# Closed inversion formula for one electron and for two-electron singlets

## Statement

When a Kohn–Sham system has a single occupied spatial orbital, its potential follows from the density by differentiation. The exchange-correlation potential of one electron, and the separate exchange and correlation potentials of a two-electron singlet, then take closed forms.

### Premises and conventions

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. Every potential is the potential energy of an electron. Integrals without limits extend over all space, and $n(\mathbf r)$ is the density summed over spin, with $\int n\,d^3r=N$.

1. **Interacting system.** The electrons are nonrelativistic, the nuclei are fixed, and there is no magnetic field. The Hamiltonian is $\hat T+\hat V_{ee}+\sum_i v_{\rm ext}(\mathbf r_i)$, where $\hat T=-\tfrac12\sum_i\nabla_i^2$ and $\hat V_{ee}=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$. The external potential is real, local and spin independent, and it vanishes at infinity. The density $n$ belongs to a bound ground state with $N=1$, or to a bound singlet ground state with $N=2$.

2. **Density.** The density is continuous, bounded and strictly positive, and $\int|\nabla\sqrt n|^2d^3r$ is finite. It is twice continuously differentiable away from a finite set of points, the nuclei, near which $\nabla n$ is bounded. The quotient $\nabla^2\sqrt n/\sqrt n$ grows no faster than the inverse distance near these points and has a finite limit at infinity.

3. **Kohn–Sham system.** This is a system of $N$ noninteracting electrons in the ground state $\Phi$ of the one-particle Hamiltonian $\hat h=-\tfrac12\nabla^2+v_s$, with the same density $n$. The potential $v_s$ is real, local and spin independent. The electrons occupy the lowest normalised spatial orbital $\varphi$, whose eigenvalue is $\varepsilon$.

4. **Derivatives and constants.** Functional derivatives are taken at fixed $N$, which defines them up to an additive constant. For $N=2$, the functional $F$ defined below is taken to be differentiable at $n$. The constants are fixed by requiring $v_s$, $v_{xc}$ and $v_x$ to vanish at infinity.

### Definitions

The constrained-search functionals are minima over normalised antisymmetric wave functions $\Psi$ with density $n$:

$$F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle,\qquad T_s[n]=\min_{\Psi\to n}\langle\Psi|\hat T|\Psi\rangle .$$

The Hartree potential and the Hartree energy are

$$v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_H[n]=\frac12\int n\,v_H\,d^3r .$$

Because $n$ is bounded and integrable, $v_H$ vanishes at infinity. The exchange-correlation, exchange and correlation energies are

$$E_{xc}=F-T_s-E_H,\qquad E_x=\langle\Phi|\hat V_{ee}|\Phi\rangle-E_H,\qquad E_c=E_{xc}-E_x .$$

Their functional derivatives are $v_{xc}$, $v_x$ and $v_c=v_{xc}-v_x$.

### Results

**A. Inversion formula.** For both $N=1$ and $N=2$, the Kohn–Sham potential exists and is unique. The occupied orbital is $\varphi=\sqrt{n/N}$, and away from the nuclei

$$v_s(\mathbf r)=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n}=\varepsilon+\frac{\nabla^2 n}{4n}-\frac{|\nabla n|^2}{8n^2}. \tag{1}$$

The orbital energy is fixed by the tail of the density:

$$\varepsilon=-\lim_{r\to\infty}\frac{\nabla^2\sqrt n}{2\sqrt n}. \tag{2}$$

**B. One electron.** For $N=1$,

$$E_{xc}=-E_H,\qquad v_{xc}=-v_H,\qquad v_s=v_{\rm ext}. \tag{3}$$

The correlation energy and potential vanish, and $\varepsilon$ is minus the ionisation energy.

**C. Two-electron singlet.** For $N=2$,

$$E_x=-\tfrac12E_H,\qquad v_x=-\tfrac12v_H,\qquad v_c=v_s-v_{\rm ext}-\tfrac12v_H , \tag{4}$$

with $v_s$ given by (1).

## Proof

### Step 1. The density fixes the orbital

With $N$ electrons in one spatial orbital, the density is $n=N|\varphi|^2$. Since $n>0$, the orbital has no zeros and can be written as $\varphi=|\varphi|e^{i\theta}$ with a real phase $\theta(\mathbf r)$. Its energy is

$$\langle\varphi|\hat h|\varphi\rangle=\int\Big[\tfrac12\big|\nabla|\varphi|\big|^2+\tfrac12|\varphi|^2|\nabla\theta|^2+v_s|\varphi|^2\Big]d^3r .$$

Replacing $\varphi$ by $|\varphi|$ preserves the norm and the first and third terms, and it removes the nonnegative second term. The lowest orbital already minimises the energy, so the second term must be zero. Hence $\nabla\theta=0$, and the constant phase may be set to zero:

$$\varphi=\sqrt{n/N}. \tag{5}$$

### Step 2. The orbital fixes the potential

The orbital obeys the Kohn–Sham equation

$$-\tfrac12\nabla^2\varphi+v_s\varphi=\varepsilon\varphi . \tag{6}$$

The potential acts by multiplication and $\varphi$ is positive, so (6) may be divided by $\varphi$:

$$v_s=\varepsilon+\frac{\nabla^2\varphi}{2\varphi}.$$

On inserting (5), the factor $N^{-1/2}$ cancels between numerator and denominator. This gives the first form of (1).

For the second form, the chain rule gives $\nabla\sqrt n=\nabla n/(2\sqrt n)$. Taking the divergence with the product rule,

$$\nabla^2\sqrt n=\frac{\nabla^2n}{2\sqrt n}-\frac{|\nabla n|^2}{4n^{3/2}} .$$

Division by $2\sqrt n$ yields $\nabla^2n/(4n)-|\nabla n|^2/(8n^2)$, as stated.

Equation (1) shows that the density determines the difference $v_s-\varepsilon$. Two potentials with the same density can therefore differ by no more than a constant, the difference of their eigenvalues. Letting $r\to\infty$ in (1) and imposing $v_s\to0$ fixes this constant and gives (2). The limit exists by premise 2.

### Step 3. The constructed orbital is the ground state

Steps 1 and 2 prove uniqueness. To prove existence, start from a density that satisfies premise 2, and define $\varphi$ by (5), $\varepsilon$ by (2) and $v_s$ by (1). Then $\varphi$ is normalised, has finite kinetic energy and satisfies (6) away from the nuclei. Its gradient is bounded near a nucleus, so the flux of $\nabla\varphi$ through a small surrounding sphere tends to zero with the radius. Thus $\nabla^2\varphi$ contains no delta function, and $\varphi$ is an eigenfunction of $\hat h$.

It remains to show that no orbital lies lower. Let $\psi$ be smooth and zero outside a bounded region, and write $\psi=\varphi f$, which is possible because $\varphi>0$. Expanding the gradient gives

$$|\nabla\psi|^2=\varphi^2|\nabla f|^2+|f|^2|\nabla\varphi|^2+\varphi\,\nabla\varphi\cdot\nabla|f|^2=\varphi^2|\nabla f|^2+\nabla\varphi\cdot\nabla\big(\varphi|f|^2\big).$$

Integrate the last term by parts and use (6) in the form $\nabla^2\varphi=2(v_s-\varepsilon)\varphi$:

$$\int\nabla\varphi\cdot\nabla\big(\varphi|f|^2\big)\,d^3r=-\int|f|^2\varphi\,\nabla^2\varphi\,d^3r=-2\int(v_s-\varepsilon)|\psi|^2d^3r .$$

In the expectation value of $\hat h-\varepsilon$, half of this integral cancels the potential term. What remains is

$$\langle\psi|\hat h-\varepsilon|\psi\rangle=\frac12\int\varphi^2|\nabla f|^2d^3r\ \ge0 . \tag{7}$$

Any orbital of finite kinetic energy is a limit of such functions $\psi$, with both the function and its gradient converging in the mean square. The left side of (7) converges in this limit by Hardy's inequality, because $v_s$ is bounded apart from inverse-distance singularities. The integral on the right converges on each bounded region. For the limiting orbital, the left side is therefore at least as large as the right side.

It follows that no orbital has an energy below $\varepsilon$. An orbital with energy equal to $\varepsilon$ must have $\nabla f=0$ and is a multiple of $\varphi$. Thus $\varphi$ is the nondegenerate lowest spatial orbital.

One electron in $\varphi$ has density $n$ for either spin direction. Two noninteracting electrons reach their lowest energy $2\varepsilon$ by both occupying $\varphi$. Their spatial function is then symmetric, so antisymmetry requires the spin singlet, and the density is $2\varphi^2=n$. This completes the proof of result A.

### Step 4. The noninteracting kinetic energy

To relate $v_s$ to the energy functionals, $T_s[n]$ is needed explicitly. Let $\Psi$ be any wave function with density $n$. Write $\int d\tau$ for the sum over all spins together with, for $N=2$, the integral over the position of the second electron. With the first electron at $\mathbf r$, define

$$n(\mathbf r)=N\int|\Psi|^2d\tau,\qquad t(\mathbf r)=\frac N2\int|\nabla_1\Psi|^2d\tau ,$$

so that $\langle\Psi|\hat T|\Psi\rangle=\int t\,d^3r$. The gradient of the density is

$$\nabla n=2N\,{\rm Re}\int\Psi^*\nabla_1\Psi\,d\tau .$$

The Cauchy–Schwarz inequality gives

$$|\nabla n|^2\le4\Big(N\int|\Psi|^2d\tau\Big)\Big(N\int|\nabla_1\Psi|^2d\tau\Big)=8\,n\,t .$$

Dividing by $8n$ and integrating shows that the kinetic energy of $\Psi$ is at least $\int|\nabla n|^2/(8n)\,d^3r$. The state $\Phi$ attains this bound, since its kinetic energy is $\tfrac N2\int|\nabla\varphi|^2d^3r=\tfrac12\int|\nabla\sqrt n|^2d^3r$. For $N=1$ and $N=2$, therefore, $T_s$ equals the von Weizsäcker functional:

$$T_s[n]=\frac12\int|\nabla\sqrt n|^2d^3r=\int\frac{|\nabla n|^2}{8n}\,d^3r . \tag{8}$$

Now consider a small smooth variation $\delta n$ with $\int\delta n\,d^3r=0$, confined to a bounded region away from the nuclei. The varied density still satisfies premise 2. To first order $\delta\sqrt n=\delta n/(2\sqrt n)$, and integration by parts gives

$$\delta T_s=\int\nabla\sqrt n\cdot\nabla\big(\delta\sqrt n\big)\,d^3r=-\int\frac{\nabla^2\sqrt n}{2\sqrt n}\,\delta n\,d^3r .$$

Comparison with (1) shows that, up to an additive constant,

$$\frac{\delta T_s}{\delta n}=\varepsilon-v_s . \tag{9}$$

### Step 5. Decomposition of the potential

The Hartree energy is a symmetric quadratic form in $n$. Its two factors of $n$ contribute equally to the variation and cancel the prefactor $\tfrac12$:

$$\delta E_H=\int v_H\,\delta n\,d^3r . \tag{10}$$

By the Hohenberg–Kohn variational principle, the ground-state density minimises

$$E[n]=T_s[n]+E_H[n]+E_{xc}[n]+\int v_{\rm ext}\,n\,d^3r \tag{11}$$

at fixed $N$. The functional $E_{xc}$ is differentiable for $N=2$ by premise 4, and for $N=1$ by its explicit form in Step 6. Setting the first variation to zero and using (9) and (10) gives

$$\int\big(\varepsilon-v_s+v_H+v_{xc}+v_{\rm ext}\big)\,\delta n\,d^3r=0 .$$

This holds for every admissible $\delta n$ of zero integral, so the bracket is constant in space. The potentials $v_s$, $v_H$, $v_{xc}$ and $v_{\rm ext}$ all vanish at infinity, which makes the constant equal to $\varepsilon$. Hence

$$v_s=v_{\rm ext}+v_H+v_{xc}. \tag{12}$$

### Step 6. One electron

For $N=1$ there is no electron pair, so $\hat V_{ee}=0$. The two constrained searches then coincide, and $F[n]=T_s[n]$ for every one-electron density. The definitions give

$$E_{xc}=-E_H,\qquad E_x=-E_H,\qquad E_c=0 .$$

These identities hold for the varied densities as well as for $n$, so they may be differentiated at fixed $N$. By (10), $v_{xc}$ and $v_x$ each equal $-v_H$ plus a constant. The constants are zero because all three potentials vanish at infinity. Thus $v_{xc}=v_x=-v_H$ and $v_c=0$: exchange cancels the Hartree interaction of the electron with its own density at every point.

Equation (12) now reduces to $v_s=v_{\rm ext}$. The Kohn–Sham equation (6) is then the Schrödinger equation of the electron, and $\varepsilon$ is the ground-state energy $E$. An electron at rest at infinity has zero energy, so the ionisation energy is $I=-E=-\varepsilon$. This proves result B.

### Step 7. Two-electron singlet

For $N=2$ the Kohn–Sham state is

$$\Phi=\varphi(\mathbf r_1)\,\varphi(\mathbf r_2)\,\frac{\uparrow_1\downarrow_2-\downarrow_1\uparrow_2}{\sqrt2}.$$

The spin factor is normalised, and $\hat V_{ee}$ does not act on it. Using $\varphi^2=n/2$ for each electron,

$$\langle\Phi|\hat V_{ee}|\Phi\rangle=\iint\frac{\varphi^2(\mathbf r_1)\,\varphi^2(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1d^3r_2=\frac14\iint\frac{n(\mathbf r_1)\,n(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1d^3r_2=\frac12E_H .$$

Subtracting $E_H$ gives $E_x=-\tfrac12E_H$. This identity also holds for the varied densities. Differentiating it with (10), and fixing the constant at infinity, gives $v_x=-\tfrac12v_H$. The sum

$$v_H+v_x=\tfrac12v_H=\int\frac{\varphi^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'$$

is the electrostatic potential energy due to one electron in the orbital $\varphi$.

Inserting $v_{xc}=v_x+v_c$ into (12) gives $v_s=v_{\rm ext}+\tfrac12v_H+v_c$. Solving for $v_c$ proves result C. Written out with (1), the correlation potential is

$$v_c=\varepsilon+\frac{\nabla^2n}{4n}-\frac{|\nabla n|^2}{8n^2}-v_{\rm ext}-\frac12v_H . \tag{13}$$

Its inputs are the external potential and the interacting ground-state density that belongs to that potential.

## Spherical densities

For a spherical density, put $g(r)=\ln\sqrt n$ and let a prime denote $d/dr$. Then $\nabla^2e^g=e^g\,(g''+g'^2+2g'/r)$, and (1) becomes

$$v_s(r)=\varepsilon+\frac12\big(g''+g'^2\big)+\frac{g'}{r}. \tag{14}$$

The angular average of $1/|\mathbf r-\mathbf r'|$ is the reciprocal of the larger of the two radii. The Hartree potential therefore splits into an inner and an outer part:

$$v_H(r)=\frac{4\pi}{r}\int_0^r n(s)\,s^2\,ds+4\pi\int_r^\infty n(s)\,s\,ds . \tag{15}$$

**Near the nucleus.** Suppose that $g=g(0)-\zeta r+\tfrac12br^2+O(r^3)$ and that this expansion may be differentiated twice. Then $g'=-\zeta+br+O(r^2)$ and $g''=b+O(r)$, so (14) gives

$$v_s=-\frac{\zeta}{r}+\varepsilon+\frac{\zeta^2+3b}{2}+O(r). \tag{16}$$

For an atom with $v_{\rm ext}=-Z/r$, Kato's cusp theorem states that $n'(0)=-2Z\,n(0)$, which means $\zeta=Z$. The Coulomb singularities of $v_s$ and $v_{\rm ext}$ then cancel in (4), and the two-electron correlation potential is finite at the nucleus:

$$v_c(0)=\varepsilon+\frac{Z^2+3b}{2}-\frac12v_H(0).$$

**Far from the nucleus.** Suppose that $g={\rm const}-\kappa r+\beta\ln r+O(1/r)$ with $\kappa>0$, and that this expansion may also be differentiated twice. Then $g'=-\kappa+\beta/r+O(r^{-2})$ and $g''=O(r^{-2})$, so

$$v_s=\varepsilon+\frac{\kappa^2}{2}-\frac{\kappa(\beta+1)}{r}+O(r^{-2}). \tag{17}$$

The condition $v_s\to0$ gives $\varepsilon=-\kappa^2/2$. The exponential decay rate of the density thus fixes the orbital energy, and the power of $r$ multiplying the exponential then fixes the Coulomb tail of $v_s$.

For such a density, (15) gives $r\,v_H\to N$. Both $v_{xc}=-v_H$ for one electron and $v_x=-\tfrac12v_H$ for the singlet consequently approach $-1/r$.

## Numerical illustration: the hydrogen 1s density

Take one electron bound to a fixed point nucleus of unit charge, with $v_{\rm ext}=-1/r$ and

$$n(r)=\frac{e^{-2r}}{\pi}.$$

The density is normalised, since $4\int_0^\infty r^2e^{-2r}dr=1$. For conversions, one bohr is 0.05292 nm and one hartree is 27.211 eV.

**Inversion.** The derivatives are $n'=-2n$ and $n''=4n$, so $\nabla^2n=n''+2n'/r=(4-4/r)\,n$. The two density terms of (1) are

$$\frac{\nabla^2n}{4n}=1-\frac1r,\qquad\frac{|\nabla n|^2}{8n^2}=\frac12 .$$

Their difference is $\tfrac12-1/r$, which meets the conditions of premise 2. Equations (2) and (1) give

$$\varepsilon=-\frac12,\qquad v_s(r)=-\frac1r .$$

The inversion recovers the nuclear attraction from the density, as result B requires. The same potential follows from (16) and (17) with $\zeta=\kappa=1$ and $b=\beta=0$. The ionisation energy of this fixed-nucleus atom is $I=-\varepsilon$, or 13.606 eV.

**Hartree and exchange-correlation potentials.** Integration by parts gives the two integrals in (15):

$$4\int_0^rs^2e^{-2s}ds=1-(1+2r+2r^2)\,e^{-2r},\qquad4\int_r^\infty s\,e^{-2s}ds=(1+2r)\,e^{-2r}.$$

Dividing the first by $r$ and adding the second,

$$v_H(r)=\frac1r-\Big(1+\frac1r\Big)e^{-2r},\qquad v_{xc}(r)=-\frac1r+\Big(1+\frac1r\Big)e^{-2r}. \tag{18}$$

Expanding the exponential gives $v_{xc}=-1+\tfrac23r^2+O(r^3)$. The exchange-correlation potential is finite at the nucleus, where its value is −27.21 eV.

In the table, $v_s$ is evaluated from (1), $v_H$ from (15), and $v_{xc}$ as the remainder $v_s-v_{\rm ext}-v_H$ from (12). The last four columns are in hartree.

| $r$ (bohr) | $n$ (bohr$^{-3}$) | $\nabla^2n/(4n)$ | $v_s$ | $v_H$ | $v_{xc}$ |
|---|---|---|---|---|---|
| 0.25 | 0.193 | -3.0000 | -4.0000 | 0.9673 | -0.9673 |
| 0.5 | 0.117 | -1.0000 | -2.0000 | 0.8964 | -0.8964 |
| 1.5 | 0.0158 | 0.3333 | -0.6667 | 0.5837 | -0.5837 |
| 2.5 | 0.00214 | 0.6000 | -0.4000 | 0.3906 | -0.3906 |
| 4 | 1.07 × 10⁻⁴ | 0.7500 | -0.2500 | 0.2496 | -0.2496 |

At $r$ = 4 bohr the product $r\,v_{xc}$ is -0.9983, to be compared with its limit $-1$. By (18), the sum $v_{\rm ext}+v_H=-(1+1/r)\,e^{-2r}$ decays exponentially, so the Coulomb tail of $v_s$ is carried by $v_{xc}$.

Compared with $v_s=-1/r$, the exchange-correlation potential of the hydrogen 1s density is much shallower near the nucleus, where it tends to $-1$ hartree, but the two curves merge at large $r$. The remainder $v_{\rm ext}+v_H$ carries the Coulomb singularity and has almost vanished at $r$ = 4 bohr. The curve of $v_H$ is the mirror image of $v_{xc}$, so the two cancel at every radius, as result B requires.

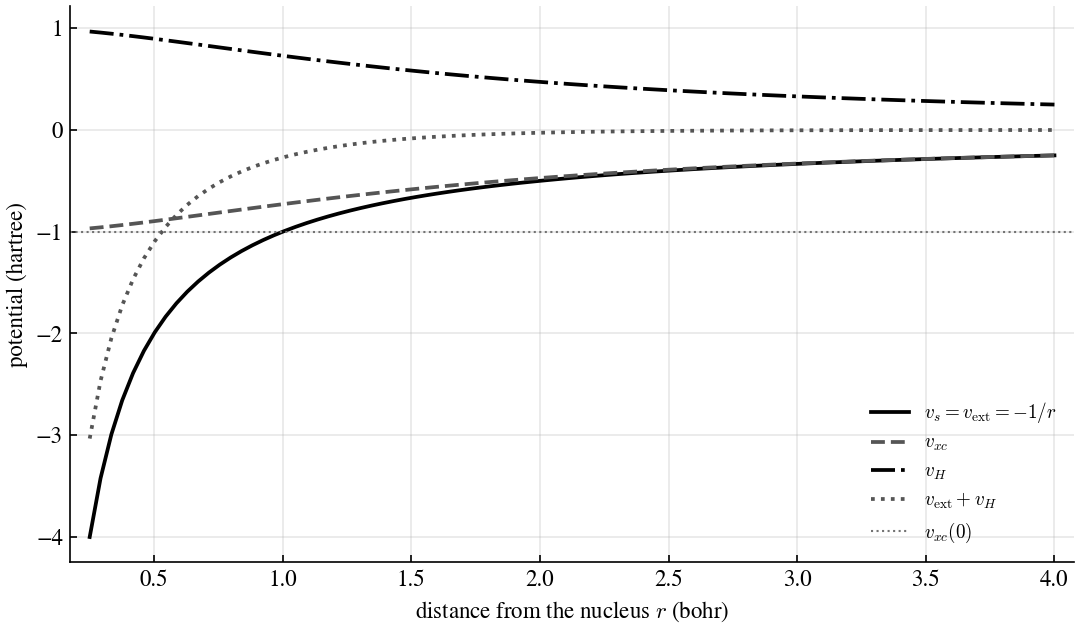

**Energies.** Since $|\nabla n|^2/(8n)=n/2$, equation (8) gives $T_s=\tfrac12$. The nuclear attraction energy is $-4\int_0^\infty r\,e^{-2r}dr=-1$. With (18), the Hartree energy is

$$E_H=2\int_0^\infty\big[r\,e^{-2r}-(r+r^2)\,e^{-4r}\big]dr=2\Big(\frac14-\frac1{16}-\frac1{32}\Big)=\frac5{16}.$$

The terms of (11) are then as follows.

| Term | hartree | eV |
|---|---|---|
| $T_s$ | 0.5000 | 13.606 |
| $\int n\,v_{\rm ext}\,d^3r$ | -1.0000 | -27.211 |
| $E_H$ | 0.3125 | 8.504 |
| $E_{xc}$ | -0.3125 | -8.504 |
| Total energy $E$ | -0.5000 | -13.606 |

The orbital energy can be recomputed as the expectation value of $\hat h$, with the potential split according to (12). The Hartree potential contributes $\int n\,v_H\,d^3r=2E_H$, or 17.01 eV, and the exchange-correlation potential contributes −17.01 eV. The sum of all four terms is

$$\varepsilon=T_s+\int n\,\big(v_{\rm ext}+v_H+v_{xc}\big)\,d^3r=\frac12-1+\frac58-\frac58=-\frac12 .$$

This value, −13.606 eV, equals both the total energy and the orbital energy obtained from the tail of the density through (2).